# Equilibrium kinks on a close-packed step: limits and scaling

## Model and conventions

The atoms of an fcc (001) surface form a square lattice of spacing $a$, and its close-packed steps run along $\langle 110\rangle$. Treat such a step on a model wiring metal between 250 and 400 K, with an assumed kink energy $\varepsilon$ of 100 meV and an assumed spacing $a$ of 0.29 nm. The numbers below belong to this model.

Divide the step into atomic columns, and describe its edge by one integer height per column, so that overhangs are excluded. A *step site* is the boundary between two neighbouring columns. If the edge jumps by $n$ spacings there, the site carries a kink of depth $|n|$. The premises are:

- a kink of depth $|n|$ costs $|n|\varepsilon$, with $\varepsilon$ independent of temperature;
- kinks do not interact, and neighbouring steps exert no force;
- one end of the step is fixed and the other is free, so the jumps are independent;
- no field favours either sign of $n$, so the mean step direction is close-packed.

Two densities must be kept apart. The fraction $p$ counts kinked sites, whatever their depth. The mean unit-kink number $m=\langle|n|\rangle$ counts a kink of depth 3 as three.

## Dimensional analysis

The inputs are $\varepsilon$, the thermal energy $kT$ and the length $a$. The numbers $p$ and $m$ can depend on these through one dimensionless group:

$$u=\frac{\varepsilon}{kT},\qquad x=e^{-u}.$$

Raising $T$ at fixed $\varepsilon$ is therefore equivalent to lowering $\varepsilon$ at fixed $T$. The spacing sets the scale of length: the densities per unit length are $p/a$ and $m/a$.

## The two densities

A jump $n$ has Boltzmann weight $x^{|n|}$. The sum of the weights at one site is

$$Z=1+2\sum_{n=1}^{\infty}x^n=\frac{1+x}{1-x}.$$

A straight site has probability $1/Z$, hence

$$p=1-\frac1Z=\frac{2x}{1+x}=\frac{2}{e^u+1}.$$

With $\sum_{n\ge1} n x^n=x/(1-x)^2$,

$$m=\frac{2}{Z}\,\frac{x}{(1-x)^2}=\frac{2x}{1-x^2}=\frac{1}{\sinh u}.$$

The mean depth of a kinked site is $m/p=1/(1-x)$. Among kinked sites, the share deeper than one spacing is $x$.

## Low temperature or large kink energy

For $u\gg1$, $x$ is small, and expansion gives

$$p=2x-2x^2+\dots,\qquad m=2x+2x^3+\dots$$

The factor 2 counts the two signs of a unit kink. The corrections differ in order for a reason. In $m$, kinks of depth 2 add $4x^2$, while normalisation of the unit kinks removes $4x^2$. In $p$, depth 2 adds $2x^2$ against the same loss.

The relative errors of the leading form follow without expansion:

$$\frac{2x}{p}-1=x,\qquad 1-\frac{2x}{m}=x^2.$$

For a tolerated relative error $\delta<1$, the leading form thus serves up to

$$T_p=\frac{\varepsilon}{k\ln(1/\delta)},\qquad T_m=2T_p.$$

With $\delta$ = 0.05, these are 387 K for $p$ and 775 K for $m$. The first lies inside the chosen range, the second above it.

## High temperature or small kink energy

For $u\ll1$,

$$p=1-\frac u2+\frac{u^3}{24}+\dots,\qquad m=\frac1u-\frac u6+\dots$$

The fraction tends to one because the sum $Z$ over unbounded depths diverges as $x\to1$, so that the probability $1/Z$ of a straight site vanishes. The unit-kink number grows as $kT/\varepsilon$ because the depth has no upper bound in this model. The mean depth of a kinked site becomes $1/u+1/2+\dots$

## Where the regimes cross

For $p$, equate the two leading forms: $2e^{-u}=1$. This gives

$$u=\ln2,\qquad T=\frac{\varepsilon}{k\ln2}.$$

At this point $x=1/2$ and $p=2/3$, and half of the kinked sites are deeper than one spacing. The model temperature is 1670 K.

For $m$, the leading forms $2e^{-u}$ and $1/u$ do not meet. Their ratio $2ue^{-u}$ has its maximum $2/e<1$ at $u=1$. A crossover can instead be defined by one unit kink per site:

$$\sinh u=1,\qquad u=\ln(1+\sqrt2).$$

This gives 1320 K. Both temperatures are scales of the model formula, and both lie above the chosen range, which therefore belongs to the low-temperature side.

The full densities $p$ and $m$ are compared here with their leading forms, all as functions of $u$ alone. Towards large $u$ both densities merge with $2e^{-u}$; towards small $u$, $m$ approaches $1/u$, while $p$ is still rising towards its limit 1. The form $2e^{-u}$ crosses the line at 1 but stays below $1/u$ throughout.

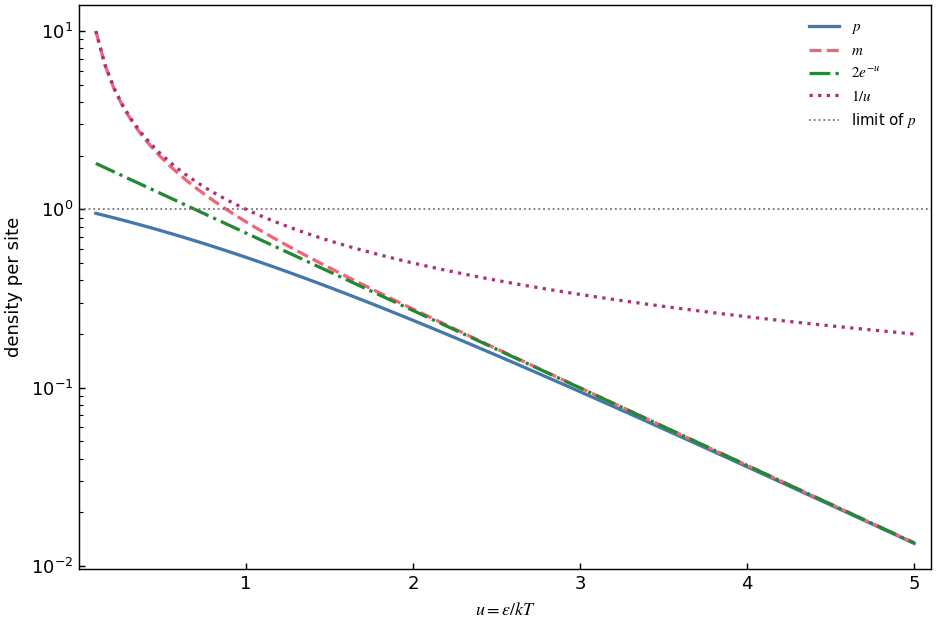

## Step length as a second parameter

Let a step segment contain $N=L/a$ sites. This adds a second dimensionless group, $L/a$. Independence gives the probability that the segment is straight:

$$P_0=(1-p)^N=\left(\tanh\frac u2\right)^N=e^{-L/L^*},\qquad L^*=\frac{a}{-\ln\tanh(u/2)}.$$

The probability of at least one kink is $Q=1-e^{-L/L^*}$. Its limits are

- short segment, $L\ll L^*$: $Q=L/L^*-\tfrac12(L/L^*)^2+\dots$;
- long segment, $L\gg L^*$: $Q$ approaches one, with the exponentially small deficit $e^{-L/L^*}$.

The crossover length itself has two regimes:

$$L^*=\frac{a}{2x}\left(1-\frac{x^2}{3}+\dots\right)\quad(u\gg1),\qquad \frac{a}{L^*}=\ln\frac2u+\frac{u^2}{12}+\dots\quad(u\ll1).$$

Setting $L=L^*$ and solving for temperature gives

$$T_L=\frac{\varepsilon}{k\ln\coth(a/2L)},\qquad \ln\coth\frac{a}{2L}=\ln\frac{2L}{a}+\frac{a^2}{12L^2}+\dots\quad(L\gg a).$$

The crossover temperature thus falls logarithmically with length. A segment of 20 sites, 5.80 nm long, crosses over at 315 K, inside the chosen range.

## Numbers for the model step

| $T$ (K) | $u$ | $p$ | $m$ | $a/p$ (nm) | $L^*$ (nm) |
|---|---|---|---|---|---|
| 250 | 4.64 | 0.0191 | 0.0193 | 15.2 | 15.0 |
| 300 | 3.87 | 0.0409 | 0.0418 | 7.08 | 6.94 |
| 350 | 3.32 | 0.0701 | 0.0727 | 4.14 | 3.99 |
| 400 | 2.90 | 0.104 | 0.110 | 2.78 | 2.64 |

Here $a/p$ is the mean distance between kinked sites on a long step. From the lowest to the highest temperature, $p$ grows by a factor of 5.46.

## Reading a kink energy from a density

An Arrhenius plot shows the logarithm of a density against $1/kT$. The negative local slopes are

$$E_p=\frac{\varepsilon}{1+x},\qquad E_m=\varepsilon\coth u.$$

At low temperature they become $\varepsilon(1-x+\dots)$ and $\varepsilon(1+2x^2+\dots)$. At high temperature $E_p$ tends to $\varepsilon/2$, and $E_m$ tends to $kT$. At 400 K the model gives 94.79 meV for $E_p$ and 100.6 meV for $E_m$. The slope of $p$ thus underestimates $\varepsilon$, and that of $m$ overestimates it.

A single value of $p$ avoids the slope. Inverting the formula gives

$$\varepsilon=kT\ln\left(\frac2p-1\right).$$

If the leading form $p=2x$ is inverted instead, the result is $kT\ln(2/p)=\varepsilon+kT\ln(1+x)$. At 400 K this shortcut overestimates the kink energy by 1.84 meV.